\section*{Gel time of a condensing silanol sol}

I treat a sol for a porous low-permittivity film as a model of identical monomers, each carrying $f$ silanol groups at $t=0$. Two groups condense into one siloxane bridge,
\begin{equation}
\mathrm{Si{-}OH}+\mathrm{HO{-}Si}\rightarrow\mathrm{Si{-}O{-}Si}+\mathrm{H_2O}.
\end{equation}
My premises are these. Hydrolysis is complete before the clock starts. Condensation is irreversible. The sol is well mixed and its volume is constant. All groups are equally reactive, whatever has happened to their neighbours. No bond closes a loop within a cluster, and the number of monomers is taken to infinity. The acid concentration is constant and is absorbed into the rate constant.

I write $a$ for the concentration of unreacted groups, $a_0$ for its initial value and $c_0=a_0/f$ for the concentration of monomer units, whether bonded or free. The rate constant $k$ counts lost groups:
\begin{equation}
\frac{da}{dt}=-k a^2. \label{rate}
\end{equation}
Each bridge uses up two groups, so bridges form at the rate $ka^2/2$. I define the gel time as the time at which the mean size of the cluster containing a randomly chosen monomer diverges.

\subsection*{Problem 1. From the rate law to the conversion}

For constant $k$, find $a(t)$, the fraction $p$ of groups that have reacted, and the time needed to reach a given $p$.

\paragraph{Solution.} I divide (\ref{rate}) by $-a^2$. The left side becomes the derivative of $1/a$, so
\begin{equation}
\frac{d}{dt}\left(\frac1a\right)=k,\qquad \frac1a=\frac1{a_0}+kt.
\end{equation}
With the dimensionless time $\theta=ka_0t$ this reads
\begin{equation}
a=\frac{a_0}{1+\theta},\qquad p=1-\frac{a}{a_0}=\frac{\theta}{1+\theta}. \label{conv}
\end{equation}
Solving the second relation for $\theta$ gives $\theta=p/(1-p)$, and hence
\begin{equation}
t(p)=\frac{1}{ka_0}\,\frac{p}{1-p}. \label{tp}
\end{equation}
Half of the groups are gone at $t_{1/2}=1/(ka_0)$. Full conversion, $p\to1$, takes infinite time. A gel point at finite time therefore requires a critical conversion below one, and finding that conversion is my next task.

\subsection*{Problem 2. What equal reactivity says about one monomer}

Show that at conversion $p$ the $f$ groups of a monomer have reacted independently, each with probability $p$. Find the fraction of monomers that have not reacted at all.

\paragraph{Solution.} I write (\ref{rate}) as $da/dt=-(ka)\,a$. An unreacted group thus disappears with probability $ka(t)\,dt$ in the interval $dt$. Its survival probability $s$ obeys
\begin{equation}
\frac{ds}{dt}=-k a(t)\,s,\qquad s(0)=1.
\end{equation}
The ratio $a/a_0$ satisfies the same equation with the same initial value, so $s=a/a_0=1-p$.

For infinitely many monomers $a(t)$ is a fixed function of time and does not depend on the fate of any one monomer. By the premise of equal reactivity, the factor $ka(t)$ is also the same whether the neighbouring groups have reacted or not. The survival events of the $f$ groups are therefore independent. The probability that a monomer has formed $m$ bonds is binomial,
\begin{equation}
P_m=\binom fm p^m(1-p)^{f-m}.
\end{equation}
Its mean is $fp$, and the untouched fraction is $P_0=(1-p)^f$.

The same argument covers a monomer reached through a bond. One of its groups is used by that bond. The other $f-1$ groups have each reacted with probability $p$, independently of the bond by which I arrived. This is the statement that I need for following a cluster outwards.

\subsection*{Problem 3. The critical conversion}

Pick a monomer at random and count the monomers in its cluster, itself included. Find the mean count $S(p)$ and the conversion $p_c$ at which it diverges.

\paragraph{Solution.} I sort the cluster into generations by the number of bonds that separate a monomer from the chosen one. The chosen monomer has on average $fp$ neighbours, which form generation 1. Each neighbour passes the count on through its remaining $f-1$ groups, and so has on average $(f-1)p$ monomers behind it. Since no loops exist, no monomer is counted twice, and generation $j$ contains on average
\begin{equation}
G_j=fp\,[(f-1)p]^{\,j-1},\qquad j\ge1.
\end{equation}
For $(f-1)p<1$ the geometric series converges:
\begin{equation}
S=1+\sum_{j=1}^{\infty}G_j=1+\frac{fp}{1-(f-1)p}=\frac{1+p}{1-(f-1)p}. \label{S}
\end{equation}
The numerator stays positive, and the denominator vanishes at
\begin{equation}
p_c=\frac{1}{f-1}. \label{pc}
\end{equation}
At this conversion each bonded monomer hands the chain on to one further monomer on average, and the generations no longer die out in the mean.

Three cases follow. For $f>2$ the critical conversion lies below one. For $f=2$ it equals one, which (\ref{tp}) places at infinite time. For $f=1$ equation (\ref{S}) reduces to $S=1+p$, which stays finite because the largest cluster is a dimer.

As a numerical case I take $f=3$ and $p=1/5$. Then (\ref{S}) gives $S=2$, and the distance to the critical conversion $1/2$ is still $3/10$.

\subsection*{Problem 4. The number average does not reveal the gel point}

Find the mean number $X_n$ of monomers per molecule, with every molecule counted once, and evaluate it at $p_c$ for $f>2$. Water is not counted as a molecule here.

\paragraph{Solution.} The concentration of reacted groups is $a_0p=fc_0p$. Two groups make one bond, so the concentration of bonds is $fc_0p/2$. A bond that closes no loop joins two separate molecules and lowers their number by one. The concentration of molecules is therefore
\begin{equation}
n=c_0\left(1-\frac{fp}{2}\right),\qquad X_n=\frac{c_0}{n}=\frac{1}{1-fp/2}.
\end{equation}
At the critical conversion,
\begin{equation}
X_n(p_c)=\frac{2(f-1)}{f-2}.
\end{equation}
This is 4 for $f=3$ and 3 for $f=4$. The number average is finite at the point where $S$ diverges. The difference lies in the weighting: $X_n$ gives each molecule the same weight, while a randomly chosen monomer lands in a cluster with a probability proportional to the cluster's size. If I set $X_n\to\infty$ as the gel criterion, I would get $p=2/f$. For $f>2$ this exceeds $1/(f-1)$, because $2(f-1)-f=f-2>0$, and the predicted gel time would come out too long.

\subsection*{Problem 5. The gel time}

Combine the kinetics with the critical conversion. Express the result through $a_0$ and through $c_0$, and compare $f=3$ with $f=4$ in both forms.

\paragraph{Solution.} For $f>2$ I put (\ref{pc}) into (\ref{tp}). The ratio needed is
\begin{equation}
\frac{p_c}{1-p_c}=\frac{1/(f-1)}{(f-2)/(f-1)}=\frac1{f-2},
\end{equation}
so that
\begin{equation}
t_{\mathrm{gel}}=\frac{1}{k a_0 (f-2)}. \label{gel}
\end{equation}
The product $ka_0$ is an inverse time, so the dimensions agree. In units of the half-life, $t_{\mathrm{gel}}=t_{1/2}/(f-2)$. A trifunctional sol gels at the half-life of its groups, and a tetrafunctional one gels at half of that time.

With $a_0=fc_0$ the same result reads
\begin{equation}
t_{\mathrm{gel}}=\frac{1}{k c_0 f(f-2)}. \label{gelc}
\end{equation}
The comparison depends on what I hold fixed. At equal $k$ and equal group concentration, going from $f=3$ to $f=4$ shortens the gel time by a factor of 2. At equal $k$ and equal monomer concentration the factor is $8/3$, since the tetrafunctional sol then also starts with more groups.

The convention for $k$ matters as well. If a rate constant $k_b$ is defined by the bridge formation rate $k_ba^2$, then $k=2k_b$ and the gel time is $1/[2k_ba_0(f-2)]$.

\subsection*{Problem 6. The same time from cluster kinetics}

Derive the gel time again, without the generation count and without the critical conversion, by following the second moment of the cluster sizes.

\paragraph{Solution.} Let $n_i$ be the concentration of clusters of $i$ monomers. A loop-free cluster of this size has $i-1$ bonds, which use up $2(i-1)$ of its $fi$ groups. It keeps
\begin{equation}
g_i=fi-2(i-1)=(f-2)i+2
\end{equation}
free groups, and $a=\sum_i g_in_i$. I define the moments $M_1=\sum_i i\,n_i=c_0$ and $M_2=\sum_i i^2n_i$. A randomly chosen monomer sits in a cluster of size $i$ with probability $i\,n_i/c_0$, so $S=M_2/c_0$.

Bonds form at the rate $ka^2/2$. Equal reactivity makes the two partners of a bond random picks from the free groups, so they belong to clusters of sizes $i$ and $j$ with probability $g_in_i\,g_jn_j/a^2$. The merger changes the sum of squared sizes by $(i+j)^2-i^2-j^2=2ij$. Therefore
\begin{equation}
\frac{dM_2}{dt}=\frac{k}{2}\sum_{i,j}g_in_i\,g_jn_j\,2ij
=k\Big(\sum_i i\,g_in_i\Big)^2.
\end{equation}
The inner sum is $(f-2)M_2+2M_1$. Dividing by $c_0$ gives
\begin{equation}
\frac{dS}{dt}=kc_0\,[(f-2)S+2]^2,\qquad S(0)=1. \label{ode}
\end{equation}
I set $w=(f-2)S+2$, which starts at $w(0)=f$ and obeys $dw/dt=(f-2)kc_0w^2$. Integration yields
\begin{equation}
\frac1w=\frac1f-(f-2)kc_0t,\qquad w=\frac{f}{1-(f-2)\theta},
\end{equation}
where $\theta=ka_0t=kfc_0t$. Going back to $S$,
\begin{equation}
S=\frac{1+2\theta}{1-(f-2)\theta}. \label{Stheta}
\end{equation}
The divergence sits at $\theta=1/(f-2)$, which is (\ref{gel}). Inserting $p=\theta/(1+\theta)$ into (\ref{S}) reproduces (\ref{Stheta}) at all earlier times too, so the two routes agree in the whole growth curve.

Equation (\ref{Stheta}) also gives the time at which $S$ reaches a chosen limit $S_*$. Solving it for $\theta$,
\begin{equation}
\theta_*=\frac{S_*-1}{2+(f-2)S_*}. \label{limit}
\end{equation}
For $S_*\to\infty$ this tends to $1/(f-2)$, as it must.

\subsection*{Problem 7. A rate constant that changes on the way}

Let $k$ depend on time through the temperature. Find the gel condition. Then let $k$ rise from $k_1$ to $mk_1$ with $m>1$, (a) in a step at time $t_1$ before gelation, and (b) linearly from $t=0$ to $t=t_r$, with gelation after the end of the ramp. Write $t_0=1/[k_1a_0(f-2)]$ for the gel time without warming.

\paragraph{Solution.} I replace the dimensionless time by
\begin{equation}
\theta(t)=a_0\int_0^t k(t')\,dt'.
\end{equation}
Then $d(1/a)/dt=k(t)$ still integrates to $a=a_0/(1+\theta)$. Equal reactivity is untouched by a common change of $k$, so $p_c$ stays at $1/(f-1)$. The gel condition becomes
\begin{equation}
\int_0^{t_{\mathrm{gel}}}k(t)\,dt=\frac{1}{a_0(f-2)}=k_1t_0. \label{dose}
\end{equation}

(a) For the step, (\ref{dose}) reads $t_1+m(t_{\mathrm{gel}}-t_1)=t_0$, so
\begin{equation}
t_{\mathrm{gel}}=t_1+\frac{t_0-t_1}{m}. \label{step}
\end{equation}
The time that was left is divided by $m$, and the time already spent is not.

(b) During the ramp the mean rate constant is $(m+1)k_1/2$. The condition is
\begin{equation}
\frac{m+1}{2}\,t_r+m(t_{\mathrm{gel}}-t_r)=t_0,
\end{equation}
and it gives
\begin{equation}
t_{\mathrm{gel}}=\frac{t_0}{m}+\frac{m-1}{2m}\,t_r. \label{ramp}
\end{equation}
Gelation falls at or after the end of the ramp if $(m+1)t_r/2\le t_0$. For $t_r\to0$ the result goes over into $t_0/m$, the gel time of a sol that is warm from the start.

\subsection*{Problem 8. An acid-catalysed sol with a doubled rate constant}

An acid-catalysed model sol has $f=3$ and $a_0=$ 2 × 10²¹ cm$^{-3}$. Its rate constant at 300 K is assumed to be $k_1=$ 10⁻²⁵ cm$^3$\,s$^{-1}$. Warming doubles it and leaves $a_0$, $f$ and the acid concentration unchanged. Find the gel time for the sol that is

(i) kept at the lower temperature,

(ii) warm from the start,

(iii) warmed in a step at $t_1=$ 2000 s,

(iv) warmed so that $k$ rises linearly during the first 600 s.

Find also the time at which $S$ reaches 20 in cases (i) and (ii), and the higher temperature if $k$ follows the Arrhenius law with an assumed activation energy $E=$ 0.6 eV.

\paragraph{Solution.} For $f=3$ the critical conversion is $1/2$ in all four cases. Warming changes when the sol arrives there and leaves the conversion itself alone.

(i) Equation (\ref{gel}) gives $t_0=1/(k_1a_0)=$ 5000 s.

(ii) With $2k_1$ in place of $k_1$,
\begin{equation}
t_{\mathrm{gel}}=\frac{1}{2k_1a_0(f-2)}=\frac{t_0}{2},
\end{equation}
which is 2500 s. The ratio $1/2$ holds for every $f>2$ and does not depend on the assumed $k_1$.

(iii) At the moment of warming $\theta=k_1a_0t_1=$ 0.400. By (\ref{conv}) the conversion is 0.286, and by (\ref{Stheta}) the mean cluster size is 3. Equation (\ref{step}) with $m=2$ becomes $t_{\mathrm{gel}}=(t_0+t_1)/2=$ 3500 s. Of this, 1500 s pass after the step, half of the 3000 s that would have remained without it.

(iv) Equation (\ref{ramp}) with $m=2$ becomes $t_{\mathrm{gel}}=t_0/2+t_r/4=$ 2650 s. The condition $3t_r/2\le t_0$ is met. The ramp costs 150 s compared with case (ii), a quarter of its length.

The conversion $p$ is plotted against time for the four schedules, with $f=3$, $a_0=$ 2 × 10²¹ cm$^{-3}$, $k_1=$ 10⁻²⁵ cm$^3$\,s$^{-1}$, $t_1=$ 2000 s and $t_r=$ 600 s. Each curve meets the same critical conversion $p_c=1/2$ at its own gel time. The curve for the step follows the unwarmed one up to $t_1$ and then turns upwards, while the curve for the ramp stays slightly below that of the sol that is warm from the start.

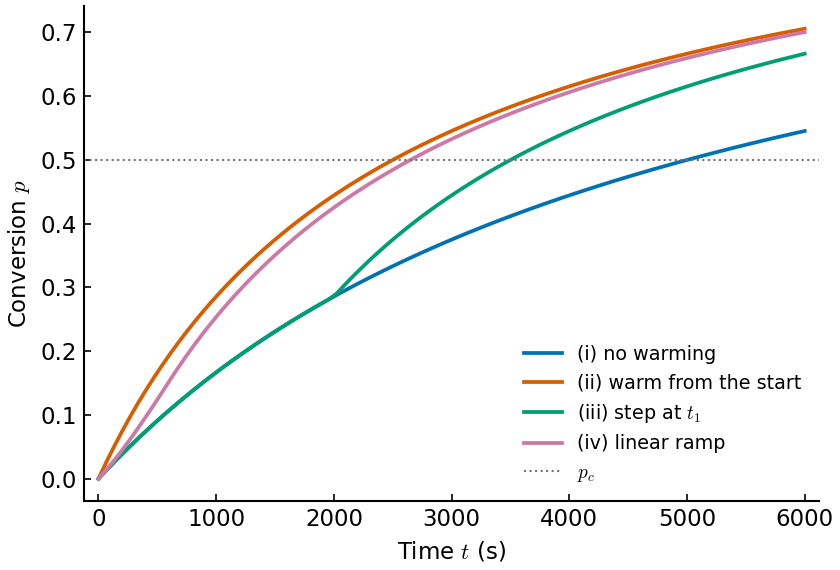

I collect the four gel times:

\begin{center}
\begin{tabular}{lcc}
Schedule & $t_{\mathrm{gel}}$ (s) & $t_{\mathrm{gel}}/t_0$\\
\hline
(i) no warming & 5000 & 1\\
(ii) warm from the start & 2500 & 0.500\\
(iii) step at $t_1$ & 3500 & 0.700\\
(iv) linear ramp & 2650 & 0.530
\end{tabular}
\end{center}

For the limit on the cluster size I use (\ref{limit}), which gives $\theta_*=$ 0.864. The sol reaches this limit after 4320 s without warming and after 2160 s when warm from the start. The two times differ by the same factor of 2 as the gel times, because $k$ and $t$ enter (\ref{Stheta}) through their product.

For the temperature I write the Arrhenius law with a constant prefactor at both temperatures and take the ratio:
\begin{equation}
2=\exp\left[\frac{E}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right],\qquad
\frac1{T_2}=\frac1{T_1}-\frac{k_B\ln2}{E}.
\end{equation}
This gives $T_2=$ 309.2 K, a rise of 9.24 K for the assumed $E$.

Under the premises stated at the start, doubling the rate constant from $t=0$ halves the gel time, and doubling it later halves the time that is left.